The Moriya λ correction: response of the antiferromagnetic correlation length

The sum rule

Consider the Hubbard model on the square lattice with nearest-neighbour hopping t and on-site repulsion U = 2t, in the paramagnetic state at density n = 1. We set ħ = k_B = 1 and measure lengths in lattice spacings. Fermionic Matsubara frequencies are written ω, bosonic ones Ω, and ⟨…⟩_q is the average over the Brillouin zone. Let χ_σσ′(q, iΩ) be the Fourier transform of the connected imaginary-time correlation function of the densities n_σ and n_σ′. The charge and spin susceptibilities are χ_c = χ_↑↑ + χ_↑↓ and χ_s = χ_↑↑ − χ_↑↓.

The commutator of c_↑ with the interaction on its site is U n_↓ c_↑. In the high-frequency expansion of the self-energy, the constant term is therefore U times the mean of n_↓, and the coefficient of 1/(iω) is U² times its variance. Since n_↓² = n_↓,

Σ(k, iω) = Un/2 + U² (n/2)(1 − n/2)/(iω) + O(ω⁻²).   (1)

Summing χ_↑↑ = (χ_c + χ_s)/2 over frequency and momentum gives the same equal-time, on-site variance:

T Σ_Ω ⟨(χ_c + χ_s)/2⟩_q = (n/2)(1 − n/2) = 1/4.   (2)

With the double occupancy d = ⟨n_↑n_↓⟩, the sum of χ_c at half filling is d and that of χ_s is 1/2 − d.

We consider a ladder scheme built on single-site dynamical mean-field theory, in which the variance in (1) is supplied by the scheme's own susceptibilities through the left side of (2). Its self-energy has the correct tail when (2) holds. To enforce this, we leave the charge channel unchanged and replace χ_s by χ_λ, defined by

1/χ_λ(q, iΩ) = 1/χ_s(q, iΩ) + λ.   (3)

The single number λ is fixed at each temperature by (2).

The model

Three premises define the model, and all results below rest on them.

First, the uncorrected static susceptibility has the Ornstein–Zernike form χ_s(q, 0) = A/(r + k²). Here k is from now on the distance of q from Q = (π, π), and r = b(T − T₀) with b > 0. It diverges at the mean-field temperature T₀, with correlation-length exponent ν = 1/2 and susceptibility exponent γ = 1.

Second, this form holds over the whole zone, which is replaced by a disc of equal area centred on Q. The radius Λ of the disc obeys Λ² = 4π.

Third, the frequencies Ω ≠ 0 contribute a weight D to the sum of χ_λ. The quantities D, d and A are independent of T and λ, and the weight left for the static term, S = 1/2 − d − D, is positive.

Equation (3) preserves the Ornstein–Zernike form:

χ_λ(q, 0) = A/(κ² + k²),   κ² = ξ⁻² = r + Aλ,   (4)

where ξ is the correlation length. The sum rule becomes

A T J(κ) = S,   J(κ) = (1/2π) ∫₀^Λ k dk/(κ² + k²) = (1/4π) ln(1 + Λ²/κ²).   (5)

Introduce C = 2πS/A and y = C/T. Solving (5) gives

ξ = Λ⁻¹ √[exp(2y) − 1],   (6)

which tends to Λ⁻¹ exp(C/T) for T ≪ C. Because J diverges as κ → 0, the length ξ is finite at every T > 0. The transition at T₀ has been removed, in agreement with the Mermin–Wagner theorem, which forbids the breaking of a continuous spin symmetry at T > 0 in two dimensions for short-range couplings.

For the reference state take T = 0.1t and the assumed parameters A = 1/t, d = 0.2, D = 0.25, b = 0.5/t and T₀ = 0.08t. The numbers that follow belong to this model. They are S = 0.050, C = 0.314t, y = 3.14, ξ = 6.52 and λ = 0.0135t.

Without the correction the correlation length would be r^(−1/2) = 10, and the tail coefficient would be 1.014t² instead of U²/4 = t². Removing an excess of 1.4% in the tail thus shortens ξ by 35%.

The question

Predict the sign and size of the effect of each change, all other parameters being held fixed.

(a) The temperature is halved.
(b) The mean-field temperature T₀ is raised to 0.12t.
(c) The repulsion is raised to U = 2.2t.
(d) The amplitude A is raised to 1.1/t.
(e) The layers are stacked and weakly coupled.
(f) In the stack, the coupling is reduced by a factor of 10.
(g) In the stack, the distance from the ordering temperature is halved.

One picture guides the reasoning. For κ ≪ k < Λ the integrand in (5) is 1/k, so each interval over which k changes by a factor e, an e-fold, holds the same weight AT/2π. To accommodate the weight S the spectrum must extend over 2πS/(AT) = y such intervals below Λ. Hence

ln(Λξ) ≈ y,   δy/y = δS/S − δA/A − δT/T.   (7)

A small relative change of S, A or T appears in ξ multiplied by about y.

(a) Halving the temperature

Reasoning. Each e-fold now holds half as much weight, so twice as many are needed. The product Λξ is squared, and ξ grows by a factor of about Λξ = 23.1.

Calculation. By (6), doubling y squares 1 + Λ²ξ². The new length is ξ′ = ξ√(2 + Λ²ξ²) = 151, larger by a factor of 23.2. The new temperature lies below T₀, and r = −0.0150 is negative. The sum rule gives λ = 0.01504t, which exceeds −r/A by κ²/A = 4.4 × 10⁻⁵t. Below T₀ the correction therefore cancels the negative r and leaves a positive remainder that decreases as exp(−2C/T).

(b) Raising the mean-field temperature

Reasoning. A higher T₀ lowers r, here to a negative value. But r and λ enter (4) through the sum r + Aλ, and (5) fixes this sum without reference to T₀. We expect no change in ξ and a compensating rise in λ.

Calculation. At fixed κ, equation (4) gives Δλ = bΔT₀/A = 0.0200t. Thus λ rises to 0.0335t while ξ stays at 6.52, although the reference temperature is now below T₀. In this model the scale of the exponential growth is set by S and A, and T₀ drops out.

(c) Raising the repulsion

Reasoning. The tail coefficient U²/4 grows, but U² multiplies both sides of (2) and cancels. With A and D fixed, U acts through d. The free energy per site is concave in U and its derivative is d, so d cannot increase with U. A lower d moves weight from the charge channel to the spin channel, S rises, and ξ must grow.

Take an assumed slope ∂d/∂U = −0.03/t. Then ΔS = 0.0060, which is 2.0% of the total spin weight 1/2 − d but 12.0% of S. Equation (7) predicts Δ ln ξ ≈ yΔS/S = 0.377, a factor of 1.46.

Calculation. The new scale is C = 0.352t, and (6) gives ξ = 9.51, larger by a factor of 1.46. The peak susceptibility χ_λ(Q, 0) = Aξ² grows by a factor of 2.13. Since Δy = 2πΔS/(AT), the same change in U has a greater effect on ln ξ at lower temperature.

(d) Raising the amplitude

Reasoning. At fixed ξ, a larger A would raise the susceptibility at every wave vector and violate the sum rule. Each e-fold holds more weight, fewer are needed, and ξ falls. Equation (7) gives Δ ln ξ ≈ −yΔA/A, a factor of 0.730. For the peak Aξ² the logarithmic change is about (1 − 2y)ΔA/A, a factor of 0.590. The peak should drop although its prefactor has grown.

Calculation. Equation (6) gives ξ = 4.90, a factor of 0.751, and the peak changes by a factor of 0.620. The sign follows for all y from

∂ ln χ_λ(Q, 0)/∂ ln A = 1 − 2y/[1 − exp(−2y)].   (8)

This is negative for every y > 0, because x > 1 − exp(−x) for x > 0.

(e) Coupling the layers

Add 2η(1 − cos k_z) to the denominator in (4), with k_z measured from π and an assumed coupling η = 0.01. The zone average now includes k_z. Near the ordering vector the denominator is κ² + k² + ηk_z². This is the three-dimensional Ornstein–Zernike form, with length ξ in the layers and ξ√η across them.

Reasoning. The added term is non-negative and lowers J, so κ must fall to restore the weight. Its average over k_z is 2η. To first order in η, therefore, κ² falls by 2η and Δ ln ξ ≈ ηξ² = 0.425, a factor of 1.53.

For k below √η the integral is three-dimensional and converges at κ = 0. The number of available e-folds is then limited to about ln(Λ/√η). Once y reaches this number, no further weight can be accommodated by lowering κ. We expect a transition at T_N ≈ C/ln(Λ/√η) = 0.08805t.

Calculation. The integral over the disc gives a logarithm as in (5). The remaining average follows from

∫ (dk_z/2π) ln[x + 2η(1 − cos k_z)] = ln η + 2 arsinh[√x/(2√η)],

where x ≥ 0 and k_z runs from −π to π. Applying this at x = κ² + Λ² and x = κ² turns the sum rule into

y = 2πJ = arsinh[√(κ² + Λ²)/(2√η)] − arsinh[κ/(2√η)].   (9)

J decreases with κ, so the right side has its largest value y_N at κ = 0. The correlation length diverges at

T_N = C/y_N,   y_N = arsinh[Λ/(2√η)].   (10)

Here y_N = 3.569 and T_N = 0.08803t. At this temperature an isolated layer would have ξ = 10.0 by (6), close to 1/√η.

To solve (9) above T_N, put κ = 2√η sinh u. Then √(κ² + Λ²) = 2√η sinh(u + y). Subtracting the squares and using sinh²(u + y) − sinh²u = sinh y sinh(2u + y), we obtain

ξ = 1/(2√η sinh u),   u = ½[arsinh(sinh²y_N/sinh y) − y].   (11)

At the reference temperature ξ = 11.3. The coupling has increased it by a factor of 1.74, more than the first-order estimate.

(f) Weakening the coupling

Reasoning. Dividing η by 10 adds ½ ln 10 = 1.15 to the number of available e-folds. Since T_N is inversely proportional to that number, it should fall by a factor of about y_N/(y_N + 1.15) = 0.756.

Calculation. Equation (10) gives T_N = 0.0666t, a factor of 0.756. As η → 0, T_N vanishes as 2C/ln(Λ²/η), and the Mermin–Wagner result is recovered logarithmically. By contrast, T_N is linear in S, so the change of U in (c) would raise it by 12.0%.

(g) Approaching the transition

Reasoning. Let ε = (T − T_N)/T_N. The sum rule requires J(0) − J(κ) = (S/A)(1/T_N − 1/T), which is linear in ε for small ε. For small κ this difference comes from wave vectors of order κ. Rescaling k_z by √η makes the integral isotropic, and to leading order

J(0) − J(κ) = [1/(2π²√η)] ∫₀^∞ κ² dp/(κ² + p²) = κ/(4π√η).

Thus κ itself is linear in ε, whereas in the uncorrected theory κ² is linear in T − T₀. Halving ε should double ξ and quadruple the peak susceptibility. Halving T − T₀ in the uncorrected theory gives factors of √2 and 2.

Calculation. Expanding (9) gives y_N − y = κ/(2√η) + O(κ²), and by definition y_N − y = y_N ε/(1 + ε). As ε → 0,

ξ ≈ ξ₊/ε,   χ_λ(Q, 0) ≈ Aξ₊²/ε²,   ξ₊ = 1/(2y_N√η),   (12)

with ξ₊ = 1.40. Reducing ε from 0.02 to 0.01 in the full solution (11) raises ξ from 71.4 to 141. This is a factor of 1.98, and the peak grows by a factor of 3.93.

Equation (12) gives ν = 1 and γ = 2. These are the three-dimensional spherical exponents, those of a Gaussian field whose mean square per site is fixed by one Lagrange multiplier, here λ. The relation γ = 2ν follows because a momentum-independent λ leaves the k² term in (4) unchanged. Changing S, A or η moves T_N, and changing η also alters ξ₊, but the two exponents stay the same for all positive S, A and η.

The uncorrected theory, the corrected single layer and the corrected stack are compared by plotting κ = 1/ξ against T, with S, A, b and T₀ at their reference values and κ drawn as zero below a transition. Without the correction κ vanishes as a square root at T₀ = 0.08t, whereas in the corrected layer it becomes exponentially small but stays positive. In the stack it vanishes linearly, as ν = 1 requires, at T_N = 0.0880t for η = 0.01 and at 0.0666t for η = 0.001.

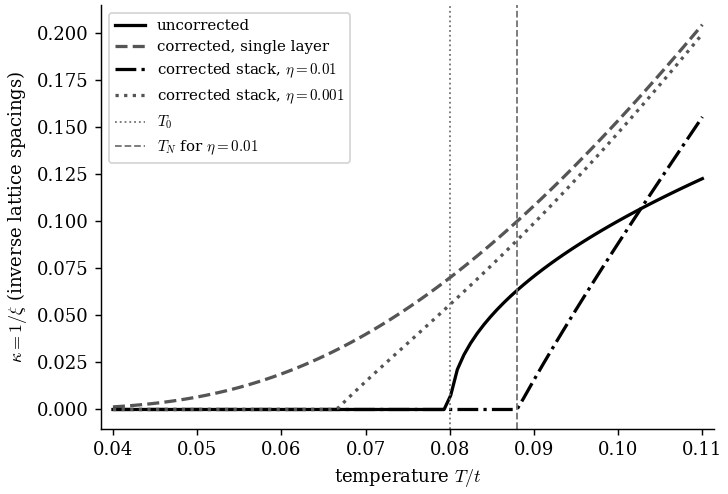

